# Large-Z limit of MP2 for two-electron ions, worked through to Li⁺

**Lecturer:** We take two electrons in a singlet ground state around a fixed point nucleus of charge $Z$, without relativity. Units are hartree atomic units, orbitals are real, and orbital sums run over a complete set, with integrals over the continuum included. The correlation energy is the ground-state energy of this Hamiltonian minus the restricted Hartree–Fock energy. MP2 is built on the Hartree–Fock orbitals.

## Problem 1. Where does $Z$ go?

*Rescale all lengths by $1/Z$ and find how each order of perturbation theory in the electron repulsion depends on $Z$.*

**Student:** The nucleus attracts with strength $Z$ and the electrons repel with strength 1. So I set $\mathbf r=\boldsymbol\rho/Z$. The kinetic energy gains $Z^2$, the attraction gains $Z\cdot Z$, and the repulsion gains one factor $Z$:

$$H=Z^2\left[h(1)+h(2)+\frac{\lambda}{\rho_{12}}\right],\qquad h=-\tfrac12\nabla^2-\frac1\rho,\qquad \lambda=\frac1Z .$$

**Lecturer:** Now expand the bracket in $\lambda$. The unperturbed state is $\Phi_0=\varphi_0(1)\varphi_0(2)$ with $\varphi_0=e^{-\rho}/\sqrt\pi$ and $\varepsilon_0=-\tfrac12$, so

$$E(Z)=Z^2\left(-1+e_1\lambda+e_2\lambda^2+e_3\lambda^3+\dots\right).$$

The term of order $n$ is $e_nZ^{2-n}$. The level $-1$ is isolated and nondegenerate, and the repulsion is relatively bounded with respect to $h(1)+h(2)$. By the Kato–Rellich theorem the series therefore converges for small enough $\lambda$.

**Student:** Then the MP$n$ energy is proportional to $Z^{2-n}$ as well.

**Lecturer:** That does not follow. Your series has the bare nucleus in its zeroth-order operator. Møller–Plesset theory puts the mean field there too, and the mean field carries a factor $\lambda$. Each MP order is thus itself a function of $\lambda$. We need the leading term of the second one.

## Problem 2. The mean field of one electron

*Find the potential $J(r)$ of the charge density $\varphi_0^2$, and from it $e_1$.*

**Lecturer:** From here on $r$ denotes the scaled distance.

**Student:** The density is spherical. The charge inside $r$ acts from the centre, and each outer shell contributes its charge over its own radius:

$$J(r)=\frac1r\int_0^r4s^2e^{-2s}\,ds+\int_r^\infty4s\,e^{-2s}\,ds=\frac{1-(1+r)e^{-2r}}{r}.$$

The first-order energy is the repulsion of the two clouds:

$$e_1=\int_0^\infty4r^2e^{-2r}J(r)\,dr=\frac58 .$$

## Problem 3. Two kinds of excitation

*Split $e_2$ into the part from single excitations and the part from double excitations.*

**Student:** Second order is a sum of squared couplings over energy gaps. Why split it?

**Lecturer:** Because Hartree–Fock will account for one part and MP2 for the other. Let $\varphi_a$ be the eigenfunctions of $h$ other than $\varphi_0$. A singly excited singlet is $(\varphi_0\varphi_a+\varphi_a\varphi_0)/\sqrt2$. Both products couple to $\Phi_0$ through $J_{a0}=\langle\varphi_a|J|\varphi_0\rangle$, so the coupling is $\sqrt2\,J_{a0}$.

**Student:** Its square gives a factor 2, and the gap is $\varepsilon_a-\varepsilon_0$. For doubles I use the products $\varphi_a\varphi_b$ over ordered pairs:

$$e_S=-2\sum_a\frac{J_{a0}^2}{\varepsilon_a-\varepsilon_0},\qquad
e_D=-\sum_{ab}\frac{\langle ab|r_{12}^{-1}|00\rangle^2}{\varepsilon_a+\varepsilon_b-2\varepsilon_0}.$$

**Lecturer:** The two sets are orthogonal, and $h(1)+h(2)$ does not mix them. Together with $\Phi_0$ they span the space of symmetric products, so

$$e_2=e_S+e_D .$$

## Problem 4. Singles are orbital relaxation

*Show that $e_S$ is the $\lambda^2$ coefficient of the Hartree–Fock energy, and find it in closed form.*

**Student:** Hartree–Fock has no excited determinants. How can it contain a sum over excitations?

**Lecturer:** Its orbital changes shape. As a premise, let the scaled orbital have an expansion $\varphi=\varphi_0+\lambda\varphi_1+\dots$, convergent in a norm that includes the gradient, with $\varphi_1$ orthogonal to $\varphi_0$. Insert it, normalised, into $2\langle\varphi|h|\varphi\rangle+\lambda\langle\varphi\varphi|r_{12}^{-1}|\varphi\varphi\rangle$. The $\lambda^2$ term is

$$2\langle\varphi_1|h-\varepsilon_0|\varphi_1\rangle+4\langle\varphi_1|J|\varphi_0\rangle .$$

**Student:** The factor 4 counts the four places where $\varphi_1$ can enter the repulsion. Minimising gives

$$(h-\varepsilon_0)\varphi_1=-\left(J-\tfrac58\right)\varphi_0 ,$$

and the minimum is $2\langle\varphi_1|J|\varphi_0\rangle$. Expanding $\varphi_1$ in the $\varphi_a$ turns this into $-2\sum_aJ_{a0}^2/(\varepsilon_a-\varepsilon_0)$. That is $e_S$.

**Lecturer:** So relaxation and singles agree at this order. For the value, set $\varphi_1=g(r)\varphi_0$. The equation becomes

$$\left(r^2e^{-2r}g'\right)'=2r^2e^{-2r}\left(J-\tfrac58\right).$$

One integration from the origin gives

$$g'(r)=\frac{10r^2-6r-3+(8r^2+12r+3)e^{-2r}}{16\,r^2}.$$

**Student:** And the energy? I would rather not integrate again to get $g$.

**Lecturer:** You need not. Replace $J$ by $J-\tfrac58$, which changes nothing because $\varphi_1$ is orthogonal to $\varphi_0$. Then use the differential equation and integrate by parts. The boundary terms vanish:

$$e_S=4\int_0^\infty\left(r^2e^{-2r}g'\right)'g\,dr=-4\int_0^\infty r^2e^{-2r}g'^2\,dr .$$

**Student:** I expand the square and integrate the $1/r^2$ terms by parts. The terms free of $1/r$ contribute $52/27$. The others combine into one integral:

$$e_S=-\frac1{64}\left[\frac{52}{27}+18\int_0^\infty\frac{e^{-2r}-2e^{-4r}+e^{-6r}}{r}\,dr\right].$$

The last integral is of Frullani's type and equals $\ln\frac43$. Hence

$$e_S=-\frac{13}{432}-\frac{9}{32}\ln\frac43 ,$$

which is −0.1110 hartree.

**Lecturer:** Test it with a cruder orbital, $e^{-\zeta r}$. Its energy in scaled units is $\zeta^2-2\zeta+\tfrac58\lambda\zeta$, with minimum $-(1-\tfrac5{16}\lambda)^2$. The $\lambda^2$ coefficient is $-25/256$, or −0.09766. The free orbital must do at least as well, and $e_S$ is indeed lower.

This test of the relaxed orbital against $e^{-\zeta r}$ can be seen in the slope $g'(r)$, plotted for the free orbital and for the exponential with its best exponent, $\zeta=1-\tfrac5{16}\lambda$, which to first order in $\lambda$ has the constant slope $\tfrac5{16}$. The free orbital's slope is almost zero near the nucleus and exceeds the constant beyond $r\approx$ 1.3, so relaxation changes the shape of the orbital as well as its scale.

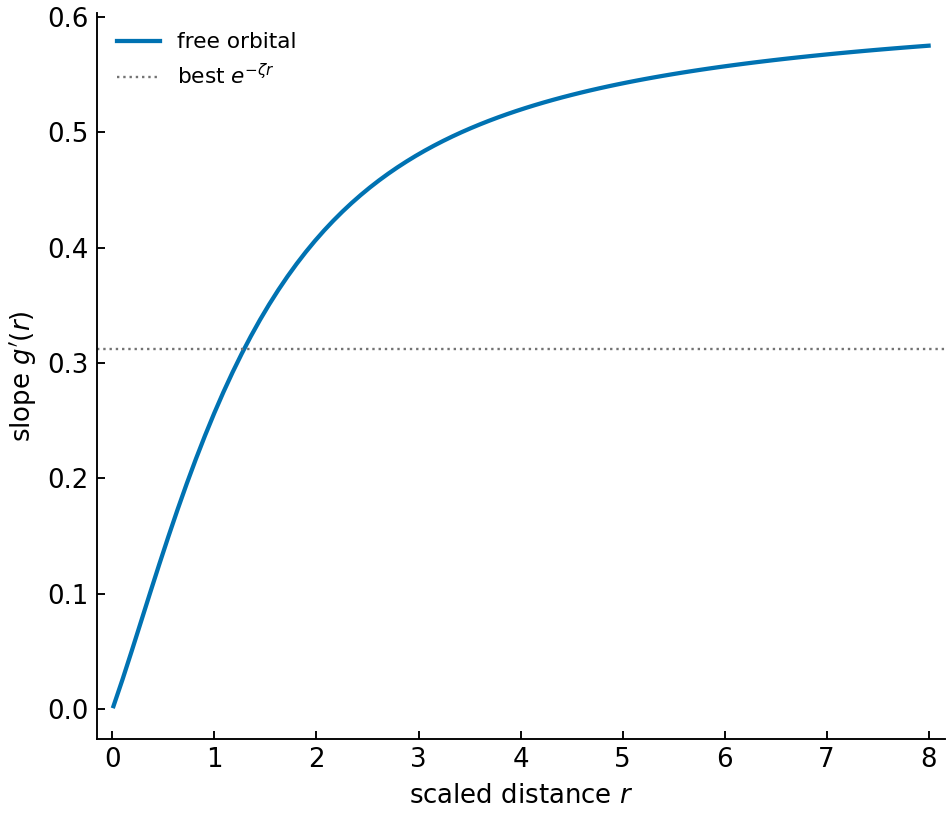

## Problem 5. The limit of MP2

*Show that the MP2 energy and the correlation energy both tend to $e_D$ as $Z\to\infty$.*

**Student:** Here I object. MP2 uses Hartree–Fock virtual orbitals, and they feel the repulsion of two electrons. Your $\varphi_a$ feel the bare nucleus. Those are different functions.

**Lecturer:** They are, at finite $Z$. Write the Fock operator in scaled units:

$$f=Z^2\left[h+\lambda(2J_\varphi-K_\varphi)\right].$$

The Coulomb operator $J_\varphi$ is bounded under our premise on $\varphi$. The exchange operator $K_\varphi$ is nonnegative, and the Cauchy–Schwarz inequality puts its expectation values at or below those of $J_\varphi$. So the change of the bracket from $h$ is a bounded operator times $\lambda$.

**Student:** A small change can still do harm if a denominator is close to zero.

**Lecturer:** Check the gap. With both electrons outside $\varphi_0$, each has at least the energy $-\tfrac18$ of the second hydrogenic level. Therefore

$$\varepsilon_a+\varepsilon_b-2\varepsilon_0\ \ge\ -\tfrac18-\tfrac18+1=\tfrac34 .$$

The gap stays open for small $\lambda$, so the inverse of the denominator operator changes by order $\lambda$. This argument treats the whole virtual space at once and needs no matching of individual orbitals.

**Student:** Now the powers of $Z$. Each repulsion integral carries $Z$, so the squared numerator carries $Z^2$. The denominator carries $Z^2$ as well. They cancel:

$$E_{\rm MP2}(Z)=e_D+O(1/Z).$$

But where did the singles go?

**Lecturer:** Brillouin's theorem removes them: the Hartree–Fock determinant does not couple to single excitations of its own orbitals. Their effect sits in the relaxed orbital, as Problem 4 showed. Now subtract the two energy series.

**Student:** Hartree–Fock and the full energy share $-Z^2+\tfrac58Z$. At the next order they have $e_S$ and $e_2$:

$$E_{\rm corr}(Z)=e_2-e_S+O(1/Z)=e_D+O(1/Z).$$

So MP2 has the same limit as the correlation energy.

**Lecturer:** And because $e_D$ is not zero, the ratio $E_{\rm MP2}/E_{\rm corr}$ tends to 1. The difference between them is of order $1/Z$.

**Student:** It sounds odd that second order suffices while the correlation energy stays finite.

**Lecturer:** Look at the scaled problem. There the repulsion is a perturbation of strength $\lambda$, and correlation begins at $\lambda^2$. The prefactor $Z^2$ turns this vanishing scaled energy into a constant. Terms of order $\lambda^3$ become $1/Z$.

## Problem 6. The number

*Compute $e_2$ variationally, obtain $e_D$, and check it against the orbital sum.*

**Student:** The doubles run over two continua. I don't see a closed form.

**Lecturer:** We can avoid the sum. For any trial function $\chi$,

$$\langle\chi|h(1)+h(2)+1|\chi\rangle+2\langle\chi|r_{12}^{-1}-\tfrac58|\Phi_0\rangle\ \ge\ e_2 ,$$

with equality when $\chi$ solves the first-order equation. This is Hylleraas's functional. Put $\chi=F\Phi_0$. The first term then becomes

$$\tfrac12\int\Phi_0^2\left(|\nabla_1F|^2+|\nabla_2F|^2\right)d\tau .$$

**Student:** And $F$ should know about the distance between the electrons.

**Lecturer:** Take $s=r_1+r_2$, $t=r_1-r_2$, $u=r_{12}$ and powers $s^at^{2b}u^c$, with $a$ and $b$ from 0 to 2, $c$ from 0 to 3, and the constant left out. With subscripts for derivatives, the gradients are

$$|\nabla_1F|^2+|\nabla_2F|^2=2\left(F_s^2+F_t^2+F_u^2\right)+\frac{4F_u\left[s(u^2-t^2)F_s+t(s^2-u^2)F_t\right]}{u(s^2-t^2)} .$$

For functions even in $t$ the volume element is $2\pi^2(s^2-t^2)u\,ds\,du\,dt$ on $0\le t\le u\le s$. Every integral then reduces to

$$\int_0^\infty\!\!ds\int_0^s\!\!du\int_0^u\!\!dt\;s^pt^qu^v e^{-2s}=\frac{(p+q+v+2)!}{2^{p+q+v+3}(q+1)(q+v+2)} .$$

**Student:** The functional is quadratic in the coefficients. If $A$ is the matrix of the first term and $\mathbf b$ the vector of couplings, the minimum is $-\mathbf b^TA^{-1}\mathbf b$.

**Lecturer:** Equivalently, it is the nonzero eigenvalue $\mu$ of $-\mathbf b\mathbf b^T\mathbf x=\mu A\mathbf x$. This basis gives

$$e_2\approx\text{−0.1576}\ \text{hartree}.$$

It is an upper bound. Dropping all functions with $b=2$ changes it by less than one part in a thousand.

**Student:** Subtracting the relaxation,

$$e_D=e_2-e_S\approx\text{−0.1576}-(\text{−0.1110})=\text{−0.0466}\ \text{hartree}.$$

But you promised that this is an MP2 sum. I want to see the doubles themselves.

**Lecturer:** Fair. Expand $1/r_{12}$ in Legendre polynomials. Since $\Phi_0$ has no angular momentum, both excited electrons carry the same $l$. The angular integral gives $1/(2l+1)$ in size, and there are $2l+1$ values of $m$. After squaring,

$$e_D=-\sum_l\frac1{2l+1}\sum_{nn'}\frac{(R^l_{nn'})^2}{\varepsilon_{nl}+\varepsilon_{n'l}+1},$$

$$R^l_{nn'}=\int_0^\infty\!\!\int_0^\infty P_0(r)P_{nl}(r)\,\frac{r_<^l}{r_>^{l+1}}\,P_0(r')P_{n'l}(r')\,dr\,dr' .$$

Here $P_0=2re^{-r}$, the $P_{nl}$ are radial functions times $r$, and $r_<$ and $r_>$ are the smaller and larger of $r$ and $r'$. For $l=0$ the orbital $\varphi_0$ is left out. I use five radial functions for each $l$, powers of $r$ times $e^{-r}$, and for $l=0$ I make them orthogonal to $P_0$.

**Student:** What comes out?

**Lecturer:** In hartree:

- $s$ pairs: −0.0141
- $p$ pairs: −0.0260
- $d$ pairs: −0.00340
- sum: −0.0435

Each omitted $l$ adds a further negative term, so the sum should lie above $e_D$. It does, and it already contains more than nine tenths of $e_D$.

**Student:** So the subtraction and the direct sum describe the same quantity. A lost factor of 2 in the singles would have broken the agreement.

## Problem 7. Li⁺

*Apply the result to Li⁺, with $Z=3$. Give the MP2 correlation energy at leading order and the total energy through order $Z^0$.*

**Student:** I can answer the first part without work. The leading term contains no $Z$, so

$$E_{\rm MP2}({\rm Li}^+)\approx e_D=\text{−0.0466}\ \text{hartree}=\text{−1.27}\ \text{eV}.$$

But three is a long way from infinity.

**Lecturer:** Then state the premise with the number: we stop the series after $\lambda^2$, with $\lambda=\tfrac13$. The next term is a coefficient times $\tfrac13$, and we have not computed that coefficient. What you have is the leading term for Li⁺, not a finished MP2 calculation at $Z=3$.

**Student:** Let me assemble the total energy under the same premise, in hartree:

- bare nucleus, $-Z^2$: -9.0000
- repulsion of unrelaxed clouds, $\tfrac58Z$: 1.8750
- orbital relaxation, $e_S$: -0.1110
- correlation, $e_D$: -0.0466

The first three lines give the Hartree–Fock energy through this order, -7.2360 hartree. All four give -7.2826 hartree.

**Lecturer:** Which of these lines does MP2 supply?

**Student:** The last. The first three belong to Hartree–Fock. In this truncated sum correlation makes up 0.64 percent of the total energy.

**Lecturer:** And if someone asks for the full correlation energy of Li⁺ instead of the MP2 one?

**Student:** At this order I give the same number, because both series begin with $e_D$. To tell them apart I would need their $1/Z$ terms.

**Lecturer:** One more check. Would your correlation line change for a two-electron ion with a larger nuclear charge?

**Student:** Not at leading order. The first two lines grow with $Z$, while relaxation and correlation stay fixed. The share of correlation in the total energy therefore falls as $1/Z^2$, and the relative difference between MP2 and the full correlation energy is of order $1/Z$:

$$\lim_{Z\to\infty}E_{\rm MP2}(Z)=\lim_{Z\to\infty}E_{\rm corr}(Z)=e_2-e_S=e_D\approx\text{−0.0466}\ \text{hartree}.$$